\section*{Question: How much does the off-angle vary across a flat-polished GaN wafer with curved lattice planes?}

I have a free-standing $c$-plane GaN wafer of diameter $d=150$~mm, cut from a crystal grown by hydride vapour phase epitaxy. Both faces are polished flat, but the lattice planes of the finished wafer have a radius of curvature $R=50$~m. My specification allows the off-angle to change by at most $\Delta\theta_{\max}=0.10^\circ$ from one edge to the opposite edge. Does the wafer pass? Does the flat polish help, and does it matter whether the centre is cut on axis or at $\theta_0=0.40^\circ$?

\section*{Answer}

The wafer fails. Its off-angle changes by $d/R=0.172^\circ$ from edge to edge, and neither the polish nor the off-cut reduces that change. Below is first a \textbf{wrong} calculation that lets the wafer pass, then the check that exposes it, and then the repair.

\subsection*{Premises and conventions}

Let $z$ run along the wafer axis and $x$ along a diameter, with the edges at $x=\pm d/2$. Model the lattice planes normal to the local $c$ axis as spherical caps of radius $R\gg d$, concave towards $+z$, that are copies of one another shifted along $z$. The radius $R$ belongs to the finished, unclamped wafer, and polishing is taken to remove material without moving the remaining lattice.

The off-angle $\theta(x)$ is the signed angle between the lattice plane and the front face, positive where the plane rises relative to the face with increasing $x$. Its magnitude on this diameter is the angle between the local $c$ axis and the face normal. The edge-to-edge spread is
\begin{equation}
\Delta\theta=\theta(d/2)-\theta(-d/2).
\label{eq:def}
\end{equation}
Angles in formulas are in radians. Until the off-cut is introduced, the front face is a plane of constant $z$ and $\theta(0)=0$. The sign $\approx$ means leading order in the small angles.

\subsection*{The wrong attempt}

\textbf{This attempt contains a faulty line, and its verdict is wrong.}

Draw the radius from the centre of curvature to a rim point of one lattice plane. It is the hypotenuse, of length $R$, of a right triangle with one leg along the wafer axis and the other leg of length $d/2$. The radius is normal to the lattice plane, so the tilt $\theta_e$ at the rim obeys
\begin{equation}
\sin\theta_e=\frac{d}{2R}.
\label{eq:rim}
\end{equation}
The same triangle gives the sag, the height of the rim of the lattice plane above its centre:
\begin{equation}
s=R-\sqrt{R^2-\frac{d^2}{4}}\approx\frac{d^2}{8R}=56~\mu\mathrm{m}.
\label{eq:sag}
\end{equation}
Now take the tilt at the edge as the spread across the wafer:
\begin{equation}
\Delta\theta_{\mathrm{wrong}}=\theta_e\approx\frac{d}{2R}=0.0859^\circ
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
This is below the limit of $0.10^\circ$, so the attempt concludes, wrongly, that the wafer passes.

\subsection*{The symptom}

The spread and the sag describe the same curve, so each must be recoverable from the other. At small slopes, constant curvature means that the slope is linear in $x$. A linear function that vanishes at the centre and changes by $\Delta\theta$ over the length $d$ is $\theta(x)\approx\Delta\theta\,x/d$. Integrating this slope from the centre to the rim gives
\begin{equation}
s\approx\int_0^{d/2}\Delta\theta\,\frac{x}{d}\,dx=\frac{d\,\Delta\theta}{8}.
\label{eq:check}
\end{equation}
Inserting \eqref{eq:wrong} yields $d^2/(16R)=28~\mu\mathrm{m}$, whereas \eqref{eq:sag} gave $56~\mu\mathrm{m}$. The attempt contradicts its own sag by a factor of 2.

The radius shows the same defect. Curvature is the turning angle per unit length, so $R\approx d/\Delta\theta$. With \eqref{eq:wrong} this returns $100$~m for a wafer that entered the calculation with $50$~m.

\subsection*{The faulty line}

Equations \eqref{eq:rim} and \eqref{eq:sag} are correct. The fault is the first equality in \eqref{eq:wrong}. The triangle spans half a diameter, so its angle is
\begin{equation}
\theta_e=\theta(d/2)-\theta(0),
\end{equation}
the change from the \emph{centre} to one edge. Definition \eqref{eq:def} asks for the change between \emph{opposite edges}. The far edge has the off-angle $-\theta_e$, and the attempt has in effect set it to zero. The two edges lie at the same height, but they tilt in opposite senses.

\subsection*{The mended derivation}

Measured from its lowest point, a lattice plane has the profile
\begin{equation}
h(x)=R-\sqrt{R^2-x^2}.
\end{equation}
Its slope gives the off-angle together with its sign:
\begin{equation}
\tan\theta=h'(x)=\frac{x}{\sqrt{R^2-x^2}},
\qquad
\theta(x)=\arcsin\frac{x}{R}.
\end{equation}
This function is odd, so the two edges contribute equally to \eqref{eq:def}. With $u=d/(2R)$,
\begin{equation}
\Delta\theta=2\arcsin u=\frac{d}{R}\left(1+\frac{u^2}{6}+\dots\right),
\label{eq:spread}
\end{equation}
\begin{equation}
s=R\left(1-\sqrt{1-u^2}\right)=\frac{d^2}{8R}\left(1+\frac{u^2}{4}+\dots\right).
\end{equation}
For your wafer the terms $u^2/6$ and $u^2/4$ amount to $0.38$ and $0.56$ parts per million. Dropping them leaves
\begin{equation}
\boxed{\;\Delta\theta\approx\frac{d}{R}=0.172^\circ,
\qquad
s\approx\frac{d^2}{8R}=56~\mu\mathrm{m}\;}
\label{eq:result}
\end{equation}
and this pair satisfies \eqref{eq:check}.

As a second check, the unit vectors along the $c$ axis at $x=\pm d/2$ are $(\mp u,\,0,\,\sqrt{1-u^2})$. Their scalar product is $1-2u^2=\cos(2\arcsin u)$, so the angle between them agrees with \eqref{eq:spread}.

\subsection*{Why the polish and the off-cut do not help}

Give the front face a general profile $f(x)$ with small slope. The off-angle is then $\theta\approx h'-f'$, and
\begin{equation}
\Delta\theta\approx\frac{d}{R}-\left[f'(d/2)-f'(-d/2)\right].
\end{equation}
A flat face has constant $f'$, so the bracket vanishes and the whole of $d/R$ remains. The face has no sag, but the lattice keeps its own: in the on-axis wafer, the lattice plane that emerges at the rim of the front face lies a depth $s$ below that face at the centre.

An off-cut is a flat face with $f=-\theta_0x$, where $\theta_0\ge0$ is small. Including the second in-plane coordinate $y$, we have $h\approx(x^2+y^2)/(2R)$, and the off-angle becomes the vector
\begin{equation}
\vec\theta\approx\nabla(h-f)\approx\left(\theta_0+\frac{x}{R},\ \frac{y}{R}\right).
\end{equation}
The off-cut shifts both edge values by $\theta_0$ and cancels from their difference.

Over the wafer these vectors fill a disc of radius $d/(2R)$ centred on $(\theta_0,0)$, so their magnitude covers the range
\begin{equation}
\max\left(0,\ \theta_0-\frac{d}{2R}\right)\le|\vec\theta\,|\le\theta_0+\frac{d}{2R}.
\end{equation}
For $\theta_0\ge d/(2R)$, which your off-cut satisfies, the magnitude spans the full $d/R$. For $\theta_0=0$ it runs from $0$ to $d/(2R)$, because discarding the direction folds the two halves of a diameter onto each other. An unsigned map of an on-axis wafer would therefore reproduce the number in \eqref{eq:wrong}, although the $c$ axes at opposite edges still differ by $d/R$.

\subsection*{The size of the error}

Equations \eqref{eq:rim} and \eqref{eq:spread} give $\Delta\theta=2\theta_e$ before any expansion. The slip thus reports half of the spread, and here it omits $0.0859^\circ$. In the table, the edge values are $\theta_0$ minus and plus half of the respective spread. The smallest acceptable radius follows from setting that spread equal to $\Delta\theta_{\max}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Edge-to-edge spread & $0.0859^\circ$ & $0.172^\circ$ \\
Sag implied by \eqref{eq:check} & $28~\mu\mathrm{m}$ & $56~\mu\mathrm{m}$ \\
Lower edge value with off-cut & $0.357^\circ$ & $0.314^\circ$ \\
Upper edge value with off-cut & $0.443^\circ$ & $0.486^\circ$ \\
Smallest acceptable $R$ & $43.0$~m & $85.9$~m \\
Verdict for $R=50$~m & passes & fails \\
\hline
\end{tabular}
\end{center}

The spread is $1.72$ times your limit. At the present curvature, the largest centred disc that meets the specification has the diameter $R\,\Delta\theta_{\max}=87.3$~mm and holds $33.8$\% of the wafer area. For the full $150$~mm to pass, the lattice planes need $R\ge d/\Delta\theta_{\max}=85.9$~m.

The radius of curvature $R$ is varied in the plot, which compares the mended spread $d/R$ and the wrong value $d/(2R)$ with the limit of $0.10^\circ$ at the fixed diameter $d=150$~mm. The wrong curve drops below the limit at $43.0$~m, the mended one only at $85.9$~m. Between these radii the attempt passes a wafer that in fact fails, and yours, at $50$~m, lies in that range.

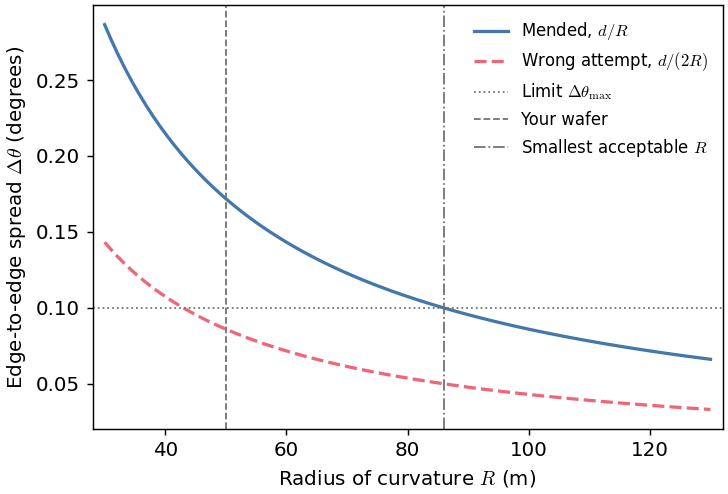

